# When every training batch gets the same $T^2$

Take $N$ furnace batches, each recorded by several sensors at several times. Unfolding writes one batch as one row, with one column for each sensor-time pair. The result is an $N\times p$ data matrix.

The following conventions hold throughout:

- Each column has its training mean subtracted. The centred matrix is $X$, and its row $i$ is $\mathbf x_i$.
- The covariance matrix is $S=X^{\mathsf T}X/(N-1)$.
- The principal components are the orthonormal eigenvectors $\mathbf v_a$ of $S$ with nonzero eigenvalues $\lambda_a$, in descending order.
- The score of batch $i$ on component $a$ is $t_{ia}=\mathbf x_i\mathbf v_a$.
- With $q$ components retained,

$$T_i^2=\sum_{a=1}^{q}\frac{t_{ia}^2}{\lambda_a}.$$

The claim to be examined is this: if $X$ has rank $N-1$ and all $N-1$ components are retained, every training batch has

$$T_i^2=\frac{(N-1)^2}{N}.$$

## 1. The smallest model that can surprise

With two batches, centring leaves two rows that are negatives of each other. They lie equally far from the mean, so equal $T^2$ values reveal nothing. Three batches are the fewest whose distances from the mean can differ. Rank $N-1=2$ then needs at least two columns.

So take three batches and one temperature sensor read at two times. The entries are deviations from the recipe temperature:

| Batch | Time 1 | Time 2 |
|---|---|---|
| 1 | $-d$ | $0$ |
| 2 | $d$ | $0$ |
| 3 | $0$ | $h$ |

Both $d$ and $h$ are positive. For numbers, use the invented readings $d$ = 0.5 K and $h$ = 12 K. Batch 3 has a large excursion at time 2.

**Stop and predict.** Both components will be retained. Which batch will have the largest $T^2$, and what happens to that value if $h$ is doubled?

## 2. Work it out

The column means are $0$ and $h/3$. Subtracting them gives

$$X=\begin{pmatrix}-d&-h/3\\ d&-h/3\\ 0&2h/3\end{pmatrix}.$$

The distances from the mean are unequal. Batches 1 and 2 each lie at $\sqrt{d^2+h^2/9}$, which is 4.03 K. Batch 3 lies at $2h/3$, which is 8 K.

Now form the covariance matrix. The off-diagonal sum is $dh/3-dh/3+0=0$. The diagonal sums of squares are $2d^2$ and $2h^2/3$. Division by $N-1=2$ gives

$$S=\begin{pmatrix}d^2&0\\0&h^2/3\end{pmatrix}.$$

The components therefore point along the two time axes, with variances $d^2$ and $h^2/3$. For batches 1 and 2,

$$T_1^2=T_2^2=\frac{d^2}{d^2}+\frac{h^2/9}{h^2/3}=1+\frac13=\frac43.$$

For batch 3,

$$T_3^2=0+\frac{4h^2/9}{h^2/3}=\frac43.$$

**Check your prediction.** No batch has the largest value. Doubling $h$ changes nothing: the squared score of batch 3 grows by a factor of 4, and so does the variance that divides it. The excursion has set its own yardstick.

The general formula at $N=3$ gives $(3-1)^2/3=4/3$, in exact agreement with the model.

## 3. Is the number of columns enough?

**Stop and predict.** Set $h=0$, so that the second column is zero for all three batches. There are still two columns. Does $T^2$ remain $4/3$?

It does not. The centred matrix now has rank 1, and one component with nonzero variance $d^2$ remains. The three values are

$$T_1^2=1,\qquad T_2^2=1,\qquad T_3^2=0.$$

Having $p\ge N-1$ columns makes rank $N-1$ possible, but does not guarantee it. The premise that does the work is the rank. Geometrically, it says that the $N$ batch rows are affinely independent: none lies in the flat space (point, line, plane and so on) through the others.

## 4. Why it happens for any $N$

Let $r$ be the rank of $X$. For each component define the normalised score vector

$$\mathbf u_a=\frac{X\mathbf v_a}{\sqrt{(N-1)\lambda_a}},\qquad a=1,\dots,r.$$

These vectors are orthonormal, because

$$(X\mathbf v_a)^{\mathsf T}(X\mathbf v_b)=(N-1)\,\mathbf v_a^{\mathsf T}S\mathbf v_b=(N-1)\lambda_a\delta_{ab}.$$

Since $t_{ia}^2=(N-1)\lambda_a u_{ia}^2$, the eigenvalues cancel from $T^2$:

$$T_i^2=(N-1)\sum_{a=1}^{q}u_{ia}^2.$$

Centring supplies one more fact. Let $\mathbf 1$ be the column of $N$ ones. Every column of $X$ sums to zero, so $\mathbf 1^{\mathsf T}X=0$, and hence $\mathbf 1^{\mathsf T}\mathbf u_a=0$.

**Stop and predict.** Suppose $r=N-1$. Which single unit vector completes the $\mathbf u_a$ to an orthonormal basis of the $N$-dimensional batch space?

It is $\mathbf 1/\sqrt N$. Put all $N$ basis vectors side by side as the columns of a square matrix. That matrix is orthogonal, so its rows also have unit length. For row $i$ this reads

$$\sum_{a=1}^{N-1}u_{ia}^2+\frac1N=1.$$

With $q=N-1$ it follows that

$$T_i^2=(N-1)\left(1-\frac1N\right)=\frac{(N-1)^2}{N}.$$

No property of the traces has entered except the rank of the centred matrix.

The small model shows the cancellation explicitly. Its normalised score vectors are

$$\frac{1}{\sqrt2}\begin{pmatrix}-1\\1\\0\end{pmatrix},\qquad \frac{1}{\sqrt6}\begin{pmatrix}-1\\-1\\2\end{pmatrix}.$$

The squared entries in the first row sum to $1/2+1/6=2/3$. The second row gives the same sum, and the third gives $0+4/6=2/3$. Multiplication by $N-1=2$ returns $4/3$ three times. Neither $d$ nor $h$ appears in these vectors.

**Stop and predict.** Would dividing each column by its standard deviation break the tie?

It would not. Multiplying columns by nonzero factors preserves both their zero sums and the rank of $X$. The proof then applies unchanged to the scaled matrix.

## 5. The furnace data set

Now take 20 batches with 15 sensors at 300 times. Unfolding gives 4500 columns. Assume that the batch rows are affinely independent, so that the centred rank is 19. If all these components are retained, every training batch has $T^2$ = 18.05.

A common threshold on the training $T^2$ therefore flags all the batches or none of them. Ranking the batches by $T^2$ gives a complete tie. The statistic carries no information about which training batch is an outlier.

The residual is silent too. With all components retained, each training row is reproduced exactly by its scores,

$$\mathbf x_i=\sum_{a=1}^{N-1}t_{ia}\mathbf v_a^{\mathsf T},$$

so its squared reconstruction error is zero.

## 6. What changes with fewer components?

Each $\mathbf u_a$ has unit length. Summing $T_i^2$ over the batches therefore gives $(N-1)q$, and the training mean is

$$\overline{T^2}=\frac{(N-1)q}{N}.$$

When the rank is $N-1$, dropping components removes nonnegative terms from the saturated sum. No training value can then exceed $(N-1)^2/N$. At $q=N-1$ the mean equals this ceiling, consistent with the tie found in section 4.

For the furnace set with $q$ = 3, the mean is 2.85, while the ceiling remains 18.05. The values now have room to differ.

**Stop and predict.** Return to the three-batch model and retain just the first component. Does batch 3 stand out?

For the chosen readings $h^2/3>d^2$, so the first component is the time-2 axis. The values become

$$T_1^2=T_2^2=\frac13,\qquad T_3^2=\frac43.$$

Batch 3 stands out by a factor of 4. Yet $h$ has cancelled again: as long as $h^2>3d^2$, a larger excursion produces the same three values. Truncation has restored a ranking here, but not a measure of the excursion's size.

## 7. Judge a batch by the others

The self-made yardstick disappears if the batch under test is left out of the fit. Fit the mean and all nonzero components to the other $N-1$ batches. Then measure the distance $\rho_i$ from the omitted row to the flat space through the others. This is the length of its residual.

**Stop and predict.** Leave out batch 3. Will its excursion appear in $T^2$ or in the residual?

Batches 1 and 2 have mean $(0,0)$ and vary along the time-1 axis. Batch 3 lies at $(0,h)$, so its score on that axis is zero. Its leave-out $T^2$ is zero, and the whole excursion appears in the residual:

$$\rho_3=h.$$

Now leave out batch 1. The line through batches 2 and 3 consists of the points $(d-sd,\,sh)$ with real $s$. The squared distance from batch 1 at $(-d,0)$ is

$$(2-s)^2d^2+s^2h^2.$$

Setting the derivative with respect to $s$ to zero gives $s=2d^2/(d^2+h^2)$, and therefore

$$\rho_1=\frac{2dh}{\sqrt{d^2+h^2}}.$$

Reflection of the time-1 axis exchanges batches 1 and 2, so $\rho_2=\rho_1$. The distance $\rho_3$ grows in proportion to $h$, whereas $\rho_1$ stays below $2d$.

How large must the excursion be before batch 3 has the largest leave-out residual? The plot shows the residuals against $h$, with $d$ = 0.5 K held fixed: the curves cross at $h=\sqrt3\,d$, which is 0.866 K. Beyond the crossing $\rho_3$ keeps rising, while $\rho_1=\rho_2$ levels off towards $2d$ = 1 K.

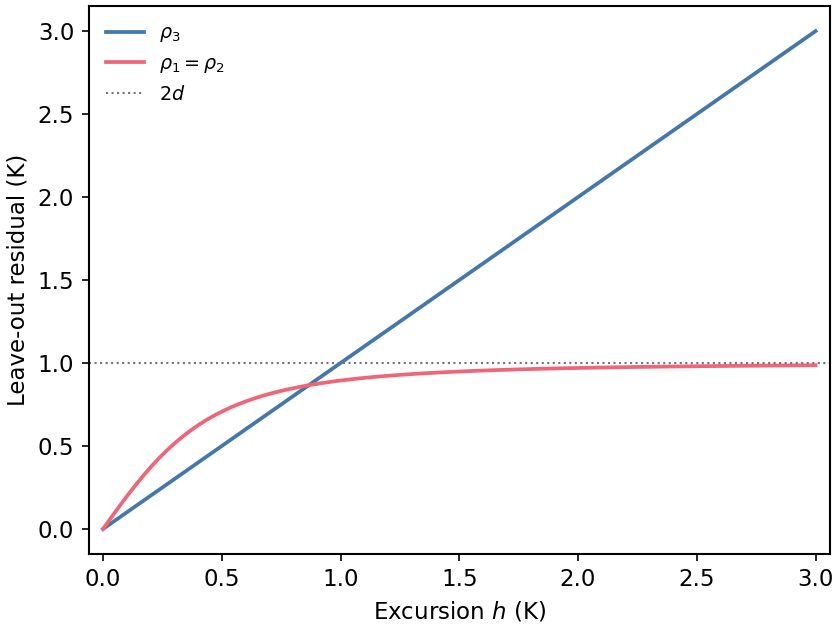

| Batch | Distance from mean (K) | $T^2$, two components | $T^2$, one component | Leave-out residual $\rho_i$ (K) |
|---|---|---|---|---|
| 1 | 4.03 | 4/3 | 1/3 | 0.999 |
| 2 | 4.03 | 4/3 | 1/3 | 0.999 |
| 3 | 8 | 4/3 | 4/3 | 12 |

For rank $N-1$ the same construction gives every training batch a positive $\rho_i$, because affine independence places each row outside the flat space through the others.

## 8. Does a new batch saturate as well?

Keep the model fitted to all three batches, with both components. A fourth batch reads $(0,2h)$ and takes no part in the fit.

**Stop and predict.** Is its $T^2$ also $4/3$?

Its deviation from the training mean is $(0,5h/3)$, so

$$T_{\text{new}}^2=\frac{25h^2/9}{h^2/3}=\frac{25}{3}.$$

This exceeds the training value. The new row did not contribute to the covariance that judges it, so the orthogonal-matrix argument does not apply to it. Saturation is a property of the rows used in the fit: at rank $N-1$ with all components retained, their $T^2$ values depend on $N$ alone.